## Finite-length penalty for heat entering a via through its liner

A metal via and the silicon around it are two heat paths in parallel. If heat is delivered to the silicon alone and removed from the silicon alone, the via takes part through its liner: heat must cross the liner into the metal and cross it again to leave. The cell resistance is then the resistance of the two parallel paths plus a penalty that depends on the length of the cell.

### Premises and conventions

The cell has length $L$ along $z$, with $-L/2\le z\le L/2$. A cylindrical via of radius $a$ runs through its full length, surrounded by a liner that reaches from radius $a$ to radius $b$. Silicon fills the rest of the cell. The thermal conductivities of via and silicon are $k_1$ and $k_2$, their cross-sectional areas $A_1$ and $A_2$. The products

$$K_1=k_1A_1,\qquad K_2=k_2A_2$$

have the unit W m/K. The premises are as follows.

1. The state is steady, there are no heat sources inside the cell, and all conductivities are constant.
2. At each $z$ the via has one temperature $T_1(z)$ and the silicon has one temperature $T_2(z)$. The temperature differences within each of these two cross-sections are thus set to zero.
3. The liner conducts radially and carries no heat along $z$. Temperature is continuous at both of its faces.
4. The outer side walls of the cell are adiabatic.
5. The end faces of the via and the liner are adiabatic. A heat flow $Q>0$ enters the silicon at $z=-L/2$ and leaves the silicon at $z=L/2$.

The cell resistance is defined by the temperatures of the two silicon end faces,

$$R=\frac{T_2(-L/2)-T_2(L/2)}{Q}. \tag{1}$$

### Conductance of the liner

Let $g$ be the heat that crosses the liner outward per unit length of via, and $k_\ell$ the conductivity of the liner. By premises 1 and 3, the same $g$ crosses every cylinder of radius $r$ between $a$ and $b$. Fourier's law gives

$$g=-2\pi r\,k_\ell\,\frac{dT}{dr}.$$

Dividing by $2\pi r k_\ell$ and integrating from $a$ to $b$ yields

$$T_1-T_2=g\int_a^b\frac{dr}{2\pi k_\ell r}=\frac{g\ln(b/a)}{2\pi k_\ell}.$$

Hence $g=G(T_1-T_2)$, with the liner conductance per unit length

$$G=\frac{2\pi k_\ell}{\ln(b/a)}. \tag{2}$$

### Heat balances

The axial heat flows, counted positive toward increasing $z$, are

$$q_1=-K_1\frac{dT_1}{dz},\qquad q_2=-K_2\frac{dT_2}{dz}.$$

In a slice of thickness $dz$ the via loses the heat $G(T_1-T_2)\,dz$ to the silicon. Its axial flow falls by this amount, and that of the silicon rises by the same amount:

$$\frac{dq_1}{dz}=-G(T_1-T_2),\qquad \frac{dq_2}{dz}=G(T_1-T_2). \tag{3}$$

Inserting the axial flows gives two coupled equations,

$$K_1T_1''=G(T_1-T_2),\qquad K_2T_2''=G(T_2-T_1), \tag{4}$$

where a prime denotes $d/dz$. Premise 5 supplies the end conditions

$$q_1(\pm L/2)=0,\qquad q_2(\pm L/2)=Q. \tag{5}$$

### Separation into mean and difference

Two combinations of the temperatures decouple the equations:

$$\bar T=\frac{K_1T_1+K_2T_2}{K_1+K_2},\qquad \theta=T_1-T_2.$$

**Mean.** Adding the two equations (3) shows that $q_1+q_2$ does not depend on $z$. Its value at either end is $Q$. Since $q_1+q_2=-(K_1+K_2)\bar T'$,

$$\bar T(z)=\bar T(0)-\frac{Qz}{K_1+K_2}. \tag{6}$$

**Difference.** Dividing the first equation (4) by $K_1$, the second by $K_2$, and subtracting gives

$$\theta''=\frac{\theta}{\lambda^2},\qquad \frac1{\lambda^2}=G\left(\frac1{K_1}+\frac1{K_2}\right). \tag{7}$$

The general solution is

$$\theta=A\cosh(z/\lambda)+B\sinh(z/\lambda).$$

At both ends (5) requires $T_1'=0$ and $T_2'=-Q/K_2$, so that

$$\theta'(\pm L/2)=\frac{Q}{K_2}.$$

The derivative is $\theta'=(A/\lambda)\sinh(z/\lambda)+(B/\lambda)\cosh(z/\lambda)$. Equating its values at the two ends gives $A\sinh(L/2\lambda)=0$, hence $A=0$. The remaining condition is $(B/\lambda)\cosh(L/2\lambda)=Q/K_2$. With the abbreviation

$$x=\frac{L}{2\lambda}$$

the difference is therefore

$$\theta(z)=\frac{Q\lambda}{K_2}\,\frac{\sinh(z/\lambda)}{\cosh x}. \tag{8}$$

It is negative in the half where heat enters: there the silicon is hotter than the via, and heat flows into the metal. It is positive in the other half, where the heat returns to the silicon.

### The cell resistance

Solving the definitions of $\bar T$ and $\theta$ for the individual temperatures gives

$$T_1=\bar T+\frac{K_2}{K_1+K_2}\theta,\qquad T_2=\bar T-\frac{K_1}{K_1+K_2}\theta. \tag{9}$$

The drop between the silicon end faces is thus

$$T_2(-L/2)-T_2(L/2)=\frac{QL}{K_1+K_2}+\frac{K_1}{K_1+K_2}\bigl[\theta(L/2)-\theta(-L/2)\bigr].$$

By (8) the bracket equals $2Q\lambda\tanh x/K_2$. Division by $Q$ gives the result:

$$\boxed{R=\frac{L}{K_1+K_2}+\frac{K_1}{K_1+K_2}\,\frac{2\lambda\tanh(L/2\lambda)}{K_2}} \tag{10}$$

The first term is the resistance of via and silicon in parallel, with equal temperatures at every $z$. The second term is the penalty for entering and leaving through the liner.

### How much heat the via carries

Differentiating $T_1$ in (9) with the help of (6) and (8) gives

$$q_1(z)=\frac{K_1}{K_1+K_2}\,Q\left[1-\frac{\cosh(z/\lambda)}{\cosh x}\right]. \tag{11}$$

The prefactor $K_1/(K_1+K_2)$ is the share of a via whose temperature equals that of the silicon at every $z$. The bracket vanishes at both ends and is largest at $z=0$, where it equals $1-1/\cosh x$. The via thus stays below its parallel share at every $z$ in a cell of finite length.

### A second route through the squares of the flows

The same resistance follows from an integral over the whole cell, which also shows where the penalty arises. By (3) and the definitions of the axial flows,

$$\frac{d}{dz}(q_1T_1+q_2T_2)=-\frac{q_1^2}{K_1}-\frac{q_2^2}{K_2}-G\theta^2.$$

Integrating over the cell and using (5) and (1) on the left side gives

$$Q^2R=\int_{-L/2}^{L/2}\left(\frac{q_1^2}{K_1}+\frac{q_2^2}{K_2}+G\theta^2\right)dz. \tag{12}$$

Since $q_2=Q-q_1$, completing the square in $q_1$ yields

$$\frac{q_1^2}{K_1}+\frac{q_2^2}{K_2}=\frac{Q^2}{K_1+K_2}+\frac{K_1+K_2}{K_1K_2}\left(q_1-\frac{K_1Q}{K_1+K_2}\right)^2.$$

By (11) the last term equals

$$\frac{K_1Q^2}{K_2(K_1+K_2)}\,\frac{\cosh^2(z/\lambda)}{\cosh^2x}.$$

From (7), $G\lambda^2=K_1K_2/(K_1+K_2)$. With (8) the liner term becomes

$$G\theta^2=\frac{K_1Q^2}{K_2(K_1+K_2)}\,\frac{\sinh^2(z/\lambda)}{\cosh^2x}.$$

The two hyperbolic squares add up to $\cosh(2z/\lambda)$, and

$$\int_{-L/2}^{L/2}\cosh(2z/\lambda)\,dz=\lambda\sinh(2x)=2\lambda\sinh x\cosh x.$$

Division by $\cosh^2x$ leaves $2\lambda\tanh x$, so (12) reproduces (10). The penalty has two positive parts: the departure of the axial flows from their parallel shares, and the temperature step across the liner.

### Short and long cells

Define

$$\tau(x)=\frac{\tanh x}{x}.$$

Because $2\lambda=L/x$, equation (10) can be written as

$$R=\frac{L}{K_1+K_2}+\tau(x)\left[\frac{L}{K_2}-\frac{L}{K_1+K_2}\right], \tag{13}$$

where the bracket equals $LK_1/[K_2(K_1+K_2)]$. The function $\tau$ is the fraction of the via's possible benefit that is lost. Its derivative is

$$\tau'(x)=\frac{2x-\sinh(2x)}{2x^2\cosh^2x}<0\quad(x>0),$$

since $\sinh u>u$ for $u>0$. It falls from unity for $x\to0$ to zero for $x\to\infty$. Three consequences follow.

- For every finite $L$ and $G>0$, $R$ lies between $L/(K_1+K_2)$ and $L/K_2$.
- For $\lambda\to\infty$ at fixed $L$, $R\to L/K_2$. The via then carries no heat.
- For $L\to\infty$ at fixed $\lambda$, the penalty tends to $(2\lambda/K_2)\,K_1/(K_1+K_2)$. Each end contributes half of this constant.

At fixed $K_1$, $K_2$ and $L$, a larger $G$ shortens $\lambda$, raises $x$ and lowers $R$.

### Break-even with solid silicon

The via and its liner replace silicon. Let $K_0=k_2A_0$ belong to a cell of solid silicon with the full cross-section $A_0$, whose resistance is $L/K_0$ when heat enters and leaves uniformly over its end faces. Setting (13) equal to $L/K_0$ and solving for $\tau$ gives the break-even condition

$$\tau(x_*)=\tau_*=\frac{K_2(K_1+K_2-K_0)}{K_1K_0}. \tag{14}$$

Subtracting both sides from unity gives

$$1-\tau_*=\frac{(K_1+K_2)(K_0-K_2)}{K_1K_0}.$$

This is positive because $A_2<A_0$. If $K_1+K_2>K_0$, then $0<\tau_*<1$, and the monotonic function $\tau$ takes this value at one point $x_*>0$. The cell with the via has a lower resistance than solid silicon when

$$L>L_*=2\lambda x_*. \tag{15}$$

If $K_1+K_2\le K_0$, then $\tau_*\le0$ and no finite length gives a benefit.

### Numerical illustration

Consider a metal via of diameter 5 µm through 50 µm of silicon. The diameter is that of the metal, so $a$ is half of it. For silicon, the compiled conductivity 130 W/(m K) is used (Ioffe Institute, temperature not stated). The remaining parameters are assumed: a via conductivity of 400 W/(m K), a liner of thickness 0.5 µm and conductivity 1 W/(m K), and a square cell of side 20 µm. The results belong to this model.

The areas are $A_1=\pi a^2$, $A_2=A_0-\pi b^2$ and $A_0$, the square of the cell side. Equations (2), (7) and (10) then give the following values.

| Quantity | Value |
|---|---|
| $K_1$ | 7.85 × 10⁻⁹ W m/K |
| $K_2$ | 4.83 × 10⁻⁸ W m/K |
| $G$ | 34.5 W/(m K) |
| $\lambda$ | 14.0 µm |
| $x$ | 1.79 |
| Parallel resistance $L/(K_1+K_2)$ | 890.0 K/W |
| Penalty | 76.6 K/W |
| Cell resistance $R$ | 966.6 K/W |
| Solid silicon $L/K_0$ | 961.5 K/W |

The penalty adds 8.60 percent to the parallel resistance. At mid-length the via carries 67.4 percent of its parallel share.

With equal temperatures in via and silicon, this cell would conduct better than solid silicon. With heat entering and leaving through the liner, its resistance is higher than that of solid silicon. Equation (14) gives $\tau_*=$ 0.494 and $x_*=$ 1.94, so the break-even length is $L_*=$ 54.4 µm, longer than the cell.

The plot below shows the cell resistance (10) and the parallel resistance $L/(K_1+K_2)$, both divided by the resistance $L/K_0$ of solid silicon, as the cell length varies with the cross-section and all conductivities held at the values above. The cell with the via starts above solid silicon, crosses it at $L_*=$ 54.4 µm and approaches the parallel value only in cells much longer than this.

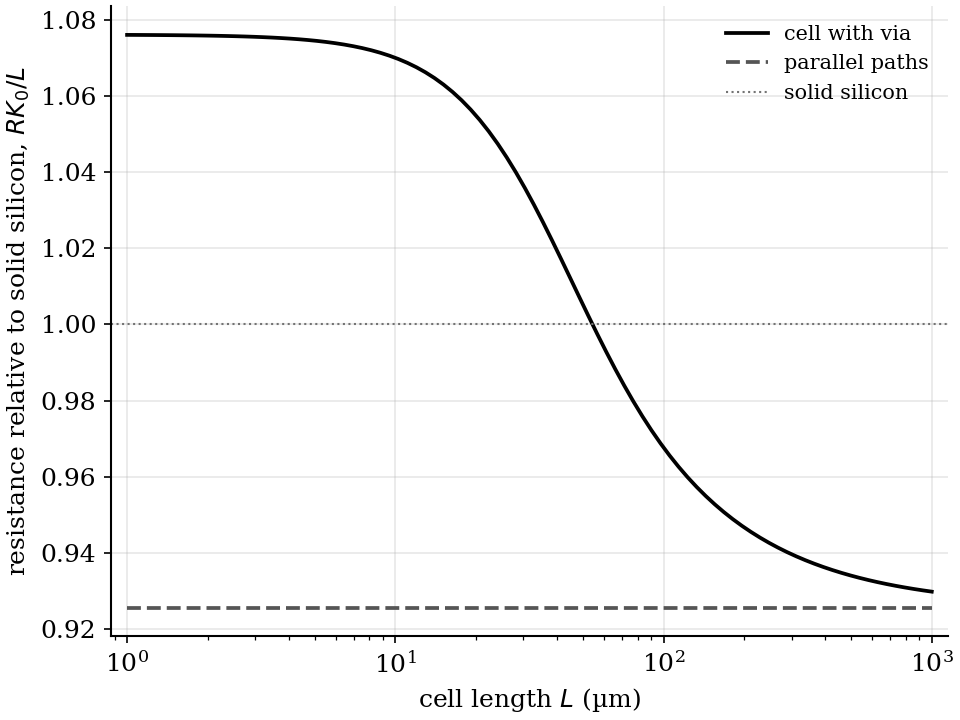

At fixed geometry $x^2$ is proportional to $k_\ell$. The model cell of the stated length therefore reaches break-even when the liner conductivity is raised by the factor $(x_*/x)^2$, to 1.18 W/(m K).